Doubling of the critical-thickness prefactor for a buried sacrificial layer

STATEMENT

A coherent Si0.65Ge0.35 layer of thickness h lies between a thick Si substrate and an unstrained Si cap of thickness t in a vertical transistor stack. It relaxes by a pair of misfit lines, one at each interface, when h exceeds the critical thickness h_c given by

h_c = b(1 − ν cos²θ)[ln(h_c/b) + 1] / [4π f(1 + ν) cos λ].   (1)

For the same layer without a cap, one misfit line suffices, and the critical thickness h_0 is

h_0 = b(1 − ν cos²θ)[ln(h_0/b) + 1] / [8π f(1 + ν) cos λ].   (2)

The factor in front of the bracket is doubled by the cap. Equation (1) sets the onset of relaxation if the cap is thick in the sense

t + h_c ≥ e h_c²/b,   (3)

where e is the base of natural logarithms. Under a thinner cap, a single line at the lower interface becomes favourable at a thickness below h_c.

SYMBOLS AND CONVENTIONS

f is the magnitude of the in-plane elastic strain of the coherent layer, b the length of the Burgers vector, ν Poisson's ratio and G the shear modulus. Layer, cap and substrate are isotropic with equal G and ν.

The z axis is normal to the interfaces, y runs along the misfit lines, and x lies in the interface across them. The glide plane contains y and makes the angle φ with the interface. Its in-plane direction across the lines is s = (cos φ, 0, sin φ), and its normal is n = (−sin φ, 0, cos φ). The angle between the Burgers vector and the line is θ, so the vector is b(sin θ s + cos θ ŷ). The angle between the Burgers vector and x is λ, hence

cos λ = sin θ cos φ.   (4)

The energy per length of a straight line grows by κ dr/r for each cylindrical shell of its own field, with

κ = (Gb²/4π)[cos²θ + sin²θ/(1 − ν)] = Gb²(1 − ν cos²θ)/[4π(1 − ν)].   (5)

The two terms belong to the screw and edge components, which do not couple in an isotropic solid.

The core convention is that the energy per length is κ[ln(d/b) + 1] for one line at depth d below a free surface, and 2κ[ln(h/b) + 1] for a pair spanning the layer. The coefficients κ and 2κ are derived below. The added 1 is a choice of core energy in each case.

ROUTE 1: FORCE ON A THREADING ARM

A dislocation crosses the layer from substrate to cap. Its segment inside the layer, the threading arm, glides along y while the parts in the substrate and the cap stay in place. The moving arm therefore leaves one line at the lower interface and one at the upper. The two lines have opposite Burgers vectors when both are traversed along +y, and they lie in the same glide plane at the distance

R = h/sin φ.

Step 1, driving force. The coherent layer is in biaxial compression with free normal expansion, so σ_xx = σ_yy = −σ₀, σ_zz = 0 and

σ₀ = 2(1 + ν)Gf/(1 − ν).   (6)

The Peach–Koehler work per slipped area is the Burgers vector contracted with the traction on the glide plane. The traction σ·n has the single component σ₀ sin φ along x, so the work per area is

b sin θ cos φ · σ₀ sin φ.

The screw component contributes nothing, because the traction has no y component. An advance of the arm by unit length slips the area R = h/sin φ. With equation (4), the work released per unit advance is

F = σ₀ b h cos λ.   (7)

The sign of the Burgers vector is the one for which slip shortens the layer along x and the work is positive.

Step 2, cost of the two lines. The pair is made by cutting the strip of width R in the glide plane and displacing its faces by the Burgers vector. Let X be the distance from the lower line within the strip. The shear stress of a straight Volterra dislocation on its glide plane is MB/(2πX), with M = G/(1 − ν) and B = b sin θ for the edge component, and M = G and B = b cos θ for the screw component. Between two lines of opposite sign the stresses add:

τ(X) = (MB/2π)[1/X + 1/(R − X)].

In a linear solid the stress rises in proportion to the displacement, so the work is half the product of final stress and slip. With a core radius r₀ left out at each end,

½ ∫ τB dX = (MB²/2π) ln[(R − r₀)/r₀],

where X runs from r₀ to R − r₀. The sum over both components gives, by equation (5),

E = 2κ ln[(R − r₀)/r₀].   (8)

The core energies, including the work on the core surfaces, are constants per length and are absorbed into r₀. For R ≫ r₀ the energy becomes 2κ ln(R/r₀). The core convention corresponds to r₀ = b/(e sin φ), since then R/r₀ = e h/b and

E = 2κ[ln(h/b) + 1].   (9)

Step 3, balance. The arm is at rest when F = E:

2(1 + ν)Gf b h cos λ/(1 − ν) = Gb²(1 − ν cos²θ)[ln(h/b) + 1]/[2π(1 − ν)].

G and 1 − ν cancel. Solving for the h on the left gives equation (1).

ROUTE 2: AREAL ENERGY OF A DILUTE ARRAY

This route uses neither a moving arm nor the stress field of a single dislocation. It compares the energy per area of the coherent stack with that of a stack containing ρ slipped strips per unit length along x, each spanning the layer.

Step 1, relief of the mean strain. A strip has the area h/sin φ per unit length of y. The mean plastic strain of the layer along x is the product of the x components of slip and normal, multiplied by slipped area per volume:

b sin θ cos φ · (−sin φ) · (h/sin φ) · ρ/h = −ρ b cos λ.

The substrate and the cap hold the mean total in-plane strain fixed. The magnitude of the mean elastic strain along x therefore falls to f − ρb cos λ, while that along y stays f. With zero normal stress, the areal energy of these mean strains is

W = [hG/(1 − ν)] [(f − ρb cos λ)² + f² + 2ν f(f − ρb cos λ)].

Its part linear in ρ is

−2ρ(1 + ν)Gf b h cos λ/(1 − ν).   (10)

This is the cross term between misfit and slip. Because the misfit stress is uniform in the layer and zero outside it, the cross term depends on the slip field through its mean in the layer. The in-plane shear made by the screw component does not enter, as the misfit stress has no xy component.

Step 2, elastic response to a slip wave. Take local coordinates X along s and Y along n, and a slip g(X) = g₀ cos kX on the plane Y = 0, with k > 0. The half-space above moves by g/2 and the one below by −g/2. For edge slip, this antisymmetry makes σ_YY vanish on the plane. The upper half-space is described in plane strain by the Airy function

χ = A Y exp(−kY) sin kX,

which is biharmonic and decays with Y. On Y = 0 it gives

σ_YY = 0,   σ_XY = −Ak cos kX,   σ_XX = −2Ak sin kX.

The strain is ε_XX = ½(1 − ν)σ_XX/G, and its integral over X is the displacement

u = (1 − ν)A cos kX/G.

Eliminating A and setting u = g/2 yields

σ_XY = −Gkg/[2(1 − ν)].

For screw slip the displacement (g/2)exp(−kY) satisfies the Laplace equation, and the shear stress on the plane is −Gkg/2. Both cases read −Mkg/2, with the same M as in equation (8). The stored energy is minus half the integral of stress times slip. By Parseval's theorem, a general slip with Fourier transform ĝ(k) = ∫ g exp(−ikX) dX has the energy per length

E = (M/4) ∫ |k| |ĝ(k)|² dk/(2π),   (11)

with k running from −∞ to ∞.

Step 3, energy of one strip. A uniform slip B over the width R has |ĝ|² = 4B² sin²(kR/2)/k². Smooth cores are introduced by the factor exp(−|k|a) in |ĝ|², where a is a core width. Equation (11) becomes

E = (MB²/2π) J,   J(R) = ∫ (1 − cos kR) exp(−ka) dk/k,

with k from 0 to ∞. The derivative is dJ/dR = ∫ sin kR exp(−ka) dk = R/(R² + a²), and J(0) = 0. Hence

J = ½ ln(1 + R²/a²).

Summing the edge and screw parts gives

E = κ ln(1 + R²/a²).   (12)

For R ≫ a this is 2κ ln(R/a). The core convention corresponds to a = b/(e sin φ), and E again equals 2κ[ln(h/b) + 1].

Step 4, onset. The field of a pair of opposite lines falls as the inverse square of distance. Neighbouring pairs at the spacing 1/ρ therefore interact with an energy of order ρ² per pair, which is of order ρ³ per area. To first order in ρ, the areal energy changes by

ΔU = ρ{2κ[ln(h/b) + 1] − 2(1 + ν)Gf b h cos λ/(1 − ν)}.   (13)

The coherent state loses its stability against the array where the brace vanishes. Inserting κ from equation (5) gives equation (1).

THE UNCAPPED LAYER AND THE MEANING OF A THICK CAP

One line at depth d below a free surface has an elastic energy per length that depends on d and r₀ through d/r₀, because linear elasticity contains no length of its own. If r₀ ≪ d, enlarging the core by dr₀ removes the energy κ dr₀/r₀. Integration gives κ ln(d/r₀) plus a constant, which the core convention writes as κ[ln(d/b) + 1].

For an uncapped layer d = h. The arm ends at the surface and leaves one line, while the driving force is still given by equation (7). The balance σ₀bh cos λ = κ[ln(h/b) + 1] is equation (2). The doubling thus comes from the cost of the second line, with the misfit work per advance unchanged.

Under a cap, one line at the lower interface is also possible. Its arm passes through layer and cap, but the misfit stress does work in the layer alone. The excess of cost over work is

D(h) = κ{ln[(h + t)/b] + 1} − σ₀ b h cos λ.   (14)

At h = h_c the work equals 2κ[ln(h_c/b) + 1]. The condition D(h_c) ≥ 0 then reads ln[(h_c + t)/b] ≥ ln(h_c²/b²) + 1, which is equation (3). For t > b, D is positive at h = 0, and it is concave in h. If D(h_c) ≥ 0, it is therefore positive for every h between 0 and h_c, and the single line does not precede the pair. If equation (3) is violated, D(h_c) is negative and the single line is favourable below h_c.

WHY THE THICKNESS ITSELF MORE THAN DOUBLES

Write β for the factor before the bracket in equation (2), and q = h/b. Equations (2) and (1) become

q/(1 + ln q) = β/b   and   q/(1 + ln q) = 2β/b.

For q > 1 the left side rises from 1 without bound, since its derivative is ln q/(1 + ln q)². If β/b > 1, each equation has one solution above q = 1, and h_c > h_0. Dividing the equations gives

h_c/h_0 = 2[ln(h_c/b) + 1]/[ln(h_0/b) + 1].

Since h_c > h_0, this ratio exceeds two.

The prefactor doubles, and the larger logarithm raises the thickness further.

WORKED MODEL

The model layer has an assumed misfit strain f = 0.015, an assumed Burgers length b = 0.4 nm and an assumed Poisson ratio ν = 0.3. The assumed slip system on a (0 0 1) interface has the glide plane (1 1 1), the line direction [1 −1 0] and the Burgers direction [1 0 −1]. The direction across the line in the interface is [1 1 0]. The scalar products of the unit vectors give cos θ = 0.500 and cos λ = 0.500.

Prefactor without cap: 1.51 nm
Prefactor for the pair: 3.02 nm
Critical thickness without cap, h_0: 5.46 nm
Critical thickness for the pair, h_c: 13.7 nm
Ratio h_c/h_0: 2.51

With the core terms kept as they stand in equations (8) and (12), the balance gives 13.65 nm and 13.69 nm, respectively.

Equation (3) requires a cap of at least 1260 nm. For an assumed cap of 50 nm the condition is not met. The single line then becomes favourable at h = 9.05 nm, which is below h_c. In this model stack, equation (1) would overstate the thickness that is stable against relaxation. These thicknesses are results of the model with its assumed parameters.

Cap thickness t is varied in the plot of the critical layer thickness, with f = 0.015, b = 0.4 nm, ν = 0.3 and the slip system held fixed. The threshold for a single line at the lower interface starts near h_0 under a thin cap, rises slowly with t and meets h_c at t = 1260 nm. To the left of this crossing the single line sets the onset of relaxation, and to the right the pair does.

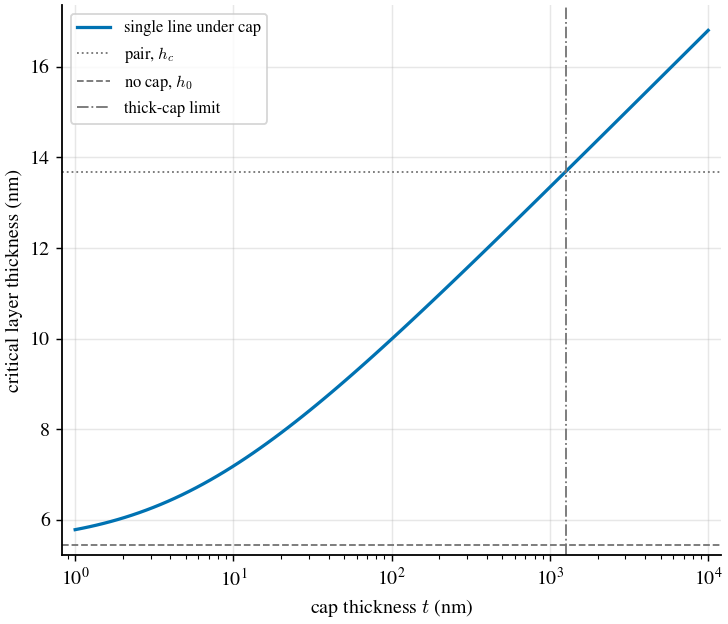

WHAT EACH ROUTE ASSUMES

Both routes assume linear isotropic elasticity with equal constants in all layers, a laterally unlimited stack, a pair far from the free surface, straight misfit lines in one glide plane, and a pair separation much larger than the core. Both use the same core convention.

Route 1 assumes in addition that a threading dislocation is present, that its arm glides without friction, and that the lines behind it are long enough to have a constant energy per length. It takes the Peach–Koehler force and the Volterra stress field as known. Its result is the thickness at which an existing arm begins to advance.

Route 2 assumes a dilute array of parallel pairs and compares equilibrium energies. It needs no threading arm and no law of motion, but it does not show how the pairs form. It takes the plane-strain equations and Parseval's theorem as known. Its result is the thickness at which the first pairs lower the areal energy.

The two thresholds coincide because the work released per advance of the arm equals the misfit energy relieved per length of one pair, and both are set against the same energy of two lines.